# Charge above basal hBN: which way does the image respond?

A static point charge $q$, equal to one elementary charge, sits in vacuum at height $d=$ 1 nm above the basal face of a thick hexagonal boron nitride (hBN) crystal. The polarised crystal pulls on the charge. Now change one condition at a time:

1. a permittivity component of the crystal is multiplied by 1.2;
2. the height is multiplied by 1.2;
3. the vacuum is replaced by an isotropic dielectric;
4. the crystal is cut so that its axis is tilted away from the surface normal.

**In each case, does the attraction grow, shrink or reverse, and by how much?** At each stop, write down a sign and a rough size before reading on.

## The model and its conventions

The crystal is modelled as a half-space $z<0$ with a local, linear, static response. Its relative permittivity tensor $\varepsilon$ is real, symmetric and positive definite. It is uniaxial: $\varepsilon_c$ applies along the crystal axis $c$, and $\varepsilon_a$ applies in every direction perpendicular to $c$. For the basal face, $c$ is parallel to the surface normal $\hat z$.

The values $\varepsilon_a=$ 7 and $\varepsilon_c=$ 3 are assumed, so the energies below belong to this model. The upper half-space $z>0$ has isotropic relative permittivity $\varepsilon_1$, with $\varepsilon_1=1$ in the starting arrangement. The interface carries no free charge. SI units are used throughout.

## Finding the number that the surface responds to

Split the potential into surface Fourier modes $e^{i\mathbf k\cdot\mathbf r}$, where $\mathbf r$ and $\mathbf k$ lie in the surface plane and $k=|\mathbf k|>0$. For the direction $\hat k=\mathbf k/k$, define

$$\varepsilon_{kk}=\hat k\cdot\varepsilon\,\hat k,\qquad \varepsilon_{kz}=\hat k\cdot\varepsilon\,\hat z,\qquad \varepsilon_{zz}=\hat z\cdot\varepsilon\,\hat z .$$

> **Stop and predict.** The field of a mode has a component along $\hat k$ and a component along $\hat z$. For the basal face, will the surface respond to $\varepsilon_c$ alone, to the arithmetic mean of $\varepsilon_a$ and $\varepsilon_c$, or to some other combination?

**Inside the crystal.** Try $\phi\propto e^{i\mathbf k\cdot\mathbf r}e^{\kappa z}$. With no free charge, $\nabla\cdot(\varepsilon\nabla\phi)=0$ gives

$$\varepsilon_{zz}\kappa^2+2ik\,\varepsilon_{kz}\,\kappa-k^2\varepsilon_{kk}=0 .$$

The root that decays as $z\to-\infty$ is

$$\kappa=\frac{k\,(s-i\varepsilon_{kz})}{\varepsilon_{zz}},\qquad s(\hat k)=\sqrt{\varepsilon_{zz}\varepsilon_{kk}-\varepsilon_{kz}^2}.$$

The quantity under the root is the determinant of the part of $\varepsilon$ that acts in the plane of $\hat k$ and $\hat z$. Positive definiteness makes it positive, so $s$ is real and $\mathrm{Re}\,\kappa>0$.

The normal displacement in the crystal is

$$D_z=-\varepsilon_0(\varepsilon_{zz}\kappa+ik\varepsilon_{kz})\phi=-\varepsilon_0\,k\,s\,\phi .$$

An isotropic medium of permittivity $s$ would give the same relation between $D_z$ and $\phi$ at the surface. For this mode, the upper side therefore cannot distinguish the crystal from that isotropic medium.

**Above the crystal.** For $0\le z<d$, the mode of the point charge's own potential is $Ae^{kz}$, with

$$A=\frac{q\,e^{-kd}}{2\varepsilon_0\varepsilon_1k}.$$

Add a reflected part $RAe^{-kz}$, and let the amplitude at the crystal surface be $TA$. Continuity of $\phi$ and of $D_z$ requires

$$1+R=T,\qquad \varepsilon_1(1-R)=sT .$$

Eliminating $T$ gives the reflection factor

$$\boxed{R(\hat k)=\frac{\varepsilon_1-s(\hat k)}{\varepsilon_1+s(\hat k)}}$$

In vacuum this becomes $R=-(s-1)/(s+1)$.

**The basal face.** Here $\varepsilon_{kk}=\varepsilon_a$, $\varepsilon_{zz}=\varepsilon_c$ and $\varepsilon_{kz}=0$ for every in-plane direction. Hence

$$s_0=\sqrt{\varepsilon_a\varepsilon_c}.$$

The answer to the first stop is the geometric mean. In the model it equals 4.58.

## From modes to an energy

For $z>0$, the reflected modes add up to

$$\phi_{\rm ind}(\mathbf r,z)=\int\frac{d^2k}{(2\pi)^2}\,\frac{q\,R(\hat k)}{2\varepsilon_0\varepsilon_1k}\,e^{-k(z+d)}e^{i\mathbf k\cdot\mathbf r}.$$

If $R$ is the same in all directions, this integral is the potential of a point charge $Rq$ at depth $d$ directly below the real charge:

$$\phi_{\rm ind}=\frac{Rq}{4\pi\varepsilon_0\varepsilon_1\sqrt{r^2+(z+d)^2}} .$$

Conversely, one point image of charge $q'$ at depth $d'$ and lateral position $\mathbf r'$ would need $q'e^{-kd'}e^{-i\mathbf k\cdot\mathbf r'}=qR(\hat k)e^{-kd}$ for every $\mathbf k$. This forces $d'=d$, $\mathbf r'=0$ and a constant $R$. A single point image therefore exists exactly when $s$ is independent of direction.

The interaction energy needs no such restriction. Evaluate $\phi_{\rm ind}$ at the charge. Since the induced potential is proportional to $q$, the energy is $W=\tfrac12q\phi_{\rm ind}$, and

$$W=\frac{q^2}{16\pi\varepsilon_0\varepsilon_1d}\,\langle R\rangle,\qquad \langle R\rangle=\frac1{2\pi}\int_0^{2\pi}R(\varphi)\,d\varphi ,$$

where $\varphi$ is the direction angle of $\hat k$. The zero of $W$ is at infinite height. The normal force is $F_z=-\partial W/\partial d=W/d$, so negative $W$ means attraction and positive $W$ means repulsion. The factor $q^2$ makes the answer the same for either sign of the charge.

**Starting values.** The basal face in vacuum has $R_0=$ −0.642 and $W_0=$ −231 meV. Each change is measured against this energy.

## Change 1: a larger permittivity component

Multiply $\varepsilon_c$ by 1.2 and keep everything else fixed.

> **Stop and predict.** Does $W$ become more negative? Is its fractional change as large as that of $\varepsilon_c$? What would happen if $\varepsilon_a$ were multiplied instead?

**Reasoning.** A larger $\varepsilon_c$ raises $s_0$. In vacuum, $|R|=(s-1)/(s+1)$ for $s>1$, and this increases with $s$. The attraction must grow.

Two steps weaken the response. The square root passes on half of the logarithmic change in $\varepsilon_c$, and $|R|$ approaches its ceiling of 1 as $s$ grows. Together they give

$$S=\frac{\partial\ln|R|}{\partial\ln\varepsilon_c}
=\frac12\,s_0\left(\frac1{s_0-1}-\frac1{s_0+1}\right)=\frac{s_0}{s_0^2-1}.$$

In the model $S=$ 0.229. The first-order estimate of the change in $\ln|W|$ is $S$ times the logarithm of the multiplying factor, which is 0.0418.

**Calculation.** The new value of $s$ is 5.02, and the reflection factor becomes −0.668. The energy becomes −240 meV, and $\ln|W|$ has changed by 0.0398. This is below the estimate because $S$ decreases as $s$ increases.

Multiplying $\varepsilon_a$ by the same factor gives the same result, since $s_0$ contains the product $\varepsilon_a\varepsilon_c$. Even interchanging the two permittivities would leave the potential above the basal face unchanged.

There is also an upper bound. However large $\varepsilon_c$ becomes, $|R|$ stays below 1, so the attraction cannot grow by more than a factor of 1.56.

## Change 2: a larger height

Restore the crystal and multiply $d$ by 1.2.

> **Stop and predict.** Which matters more, this change of height or the equal fractional change of permittivity?

**Reasoning.** The reflection factor contains no length, so the image charge keeps its value. The image moves down as the real charge moves up, and their separation is $2d$. Thus $W\propto1/d$ and $\partial\ln|W|/\partial\ln d=-1$. The magnitude of this sensitivity exceeds $S$, and its sign is opposite: the attraction weakens.

**Calculation.** The energy changes from −231 meV to −193 meV. The force weakens more strongly, because $F_z\propto1/d^2$; its magnitude is multiplied by 0.694.

## Change 3: a dielectric in place of the vacuum

Restore the height. Fill the whole upper half-space with an isotropic dielectric, so that the charge is embedded in it. Consider two assumed permittivities, $\varepsilon_1=$ 4 and $\varepsilon_1=$ 4.8.

> **Stop and predict.** The first value exceeds $\varepsilon_c$. Does it make the crystal repel the charge? The second value is below the arithmetic mean of $\varepsilon_a$ and $\varepsilon_c$, which is 5. Does the charge remain attracted?

**Reasoning.** The sign of $W$ is the sign of $\varepsilon_1-s_0$. The comparison is therefore with the geometric mean, 4.58. The first dielectric lies below it and leaves an attraction. The second lies above it and produces a repulsion. Comparing with $\varepsilon_c$ alone would give the wrong sign in the first case, and comparing with the arithmetic mean would give the wrong sign in the second.

The size follows from two factors. As $\varepsilon_1$ rises from 1 towards $s_0$, the mismatch $|R|$ falls to zero. The prefactor $1/\varepsilon_1$ falls as well. Both effects reduce the attraction.

**Calculation.**

- For $\varepsilon_1=$ 4, $R=$ −0.0679 and $W=$ −6.11 meV.
- For $\varepsilon_1=$ 4.8, $R=$ 0.0232 and $W=$ 1.74 meV.

The repulsion has a direct meaning in terms of images: for $\varepsilon_1>s_0$, the image charge has the same sign as $q$.

The energy changes sign at the geometric mean $s_0$, while at $\varepsilon_c$ the charge is still attracted and at the arithmetic mean it is already repelled. The curve shows $W$ against $\varepsilon_1$ for the basal face, with $\varepsilon_a=$ 7, $\varepsilon_c=$ 3 and $d=$ 1 nm held fixed.

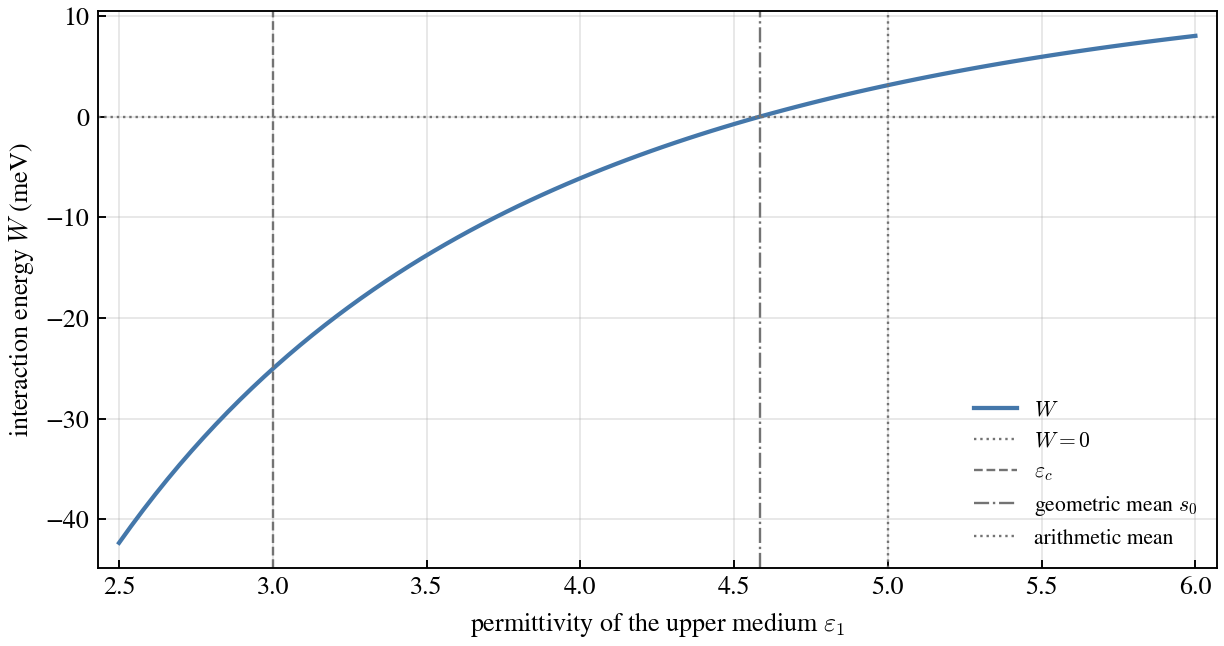

## Change 4: a tilted crystal axis

Return to vacuum. Cut the crystal so that $c$ makes an angle $\theta$ with the surface normal, and measure $\varphi$ from the projection of $c$ on the surface.

> **Stop and predict.** The model has $\varepsilon_a>\varepsilon_c$. Does tilting strengthen or weaken the attraction? Does one point image survive? Is there a sideways force?

**Reasoning.** First take $\hat k$ along the projection of $c$. The plane of $\hat k$ and $\hat z$ then contains $c$, and tilting merely rotates the tensor within that plane. A determinant is unchanged by rotation, so $s=\sqrt{\varepsilon_a\varepsilon_c}$ as before.

Next take $\hat k$ perpendicular to that projection. Now $\varepsilon_{kk}=\varepsilon_a$ and $\varepsilon_{kz}=0$, while

$$\varepsilon_{zz}=\varepsilon_c\cos^2\theta+\varepsilon_a\sin^2\theta .$$

This exceeds $\varepsilon_c$, so $s$ rises. For a general direction, the same tensor components give

$$s^2(\varphi)=\varepsilon_a\left[\varepsilon_c+(\varepsilon_a-\varepsilon_c)\sin^2\theta\,\sin^2\varphi\right].$$

No direction loses reflection strength, and every direction with $\sin\varphi\ne0$ gains some. The attraction must grow. Since $s$ now depends on direction, no single point image reproduces the potential. The sideways force is nevertheless zero, because the surface is uniform and $W$ does not depend on the charge's lateral position.

**Size for a small tilt.** Expand $s$ to second order in $\theta$:

$$s\simeq s_0+\frac{\varepsilon_a(\varepsilon_a-\varepsilon_c)}{2s_0}\,\theta^2\sin^2\varphi .$$

In vacuum $dR/ds=-2/(1+s)^2$, and the average of $\sin^2\varphi$ is $1/2$. Therefore

$$\langle R\rangle-R_0\simeq-\frac{\varepsilon_a(\varepsilon_a-\varepsilon_c)}{2s_0(1+s_0)^2}\,\theta^2 ,$$

with $\theta$ in radians. Since $s$ depends on $\theta$ only through $\sin^2\theta$, tilts of opposite sign have the same effect.

**Calculation.** For a tilt of 10°, the estimate gives an energy change of −1.07 meV. The full directional average gives −1.04 meV.

Now turn $c$ until it lies in the surface. The value of $s$ then runs from $s_0$ to $\varepsilon_a$, so $\langle R\rangle$ must lie between $R_0$ and $(1-\varepsilon_a)/(1+\varepsilon_a)$. These bounds are −0.642 and −0.750. The average is −0.704, and the energy is −253 meV.

## Compare your predictions

Each row changes one condition from the starting arrangement.

| Change | Effect on the attraction | $W$ (meV) | $W-W_0$ (meV) |
|---|---|---:|---:|
| None | reference | -231.0 | 0 |
| $\varepsilon_c$ or $\varepsilon_a$ times 1.2 | stronger | -240.4 | -9.4 |
| $d$ times 1.2 | weaker | -192.5 | 38.5 |
| $\varepsilon_1=$ 4 | weaker | -6.1 | 224.9 |
| $\varepsilon_1=$ 4.8 | reversed | 1.7 | 232.8 |
| Tilt of 10° | stronger | -232.1 | -1.0 |
| $c$ in the surface | stronger | -253.3 | -22.3 |

## One more prediction

Keep the basal face, the dielectric with $\varepsilon_1=$ 4 above it, and $\varepsilon_a=$ 7. Starting from $\varepsilon_c=$ 3, change $\varepsilon_c$ until the force vanishes.

> **Stop and predict.** Must $\varepsilon_c$ rise or fall? What happens if it is taken past the balance point?

**Reasoning.** The charge is initially attracted, so $s_0>\varepsilon_1$. To remove the force, $s_0$ must fall, and therefore $\varepsilon_c$ must fall.

**Calculation.** Balance requires $\sqrt{\varepsilon_a\varepsilon_c}=\varepsilon_1$, or

$$\varepsilon_c=\frac{\varepsilon_1^2}{\varepsilon_a}.$$

This gives $\varepsilon_c=$ 2.29. At that value $R=0$ for every surface mode, so the induced potential vanishes throughout the upper half-space, even though the crystal is anisotropic. A still smaller $\varepsilon_c$ makes $s_0<\varepsilon_1$, and the charge is repelled.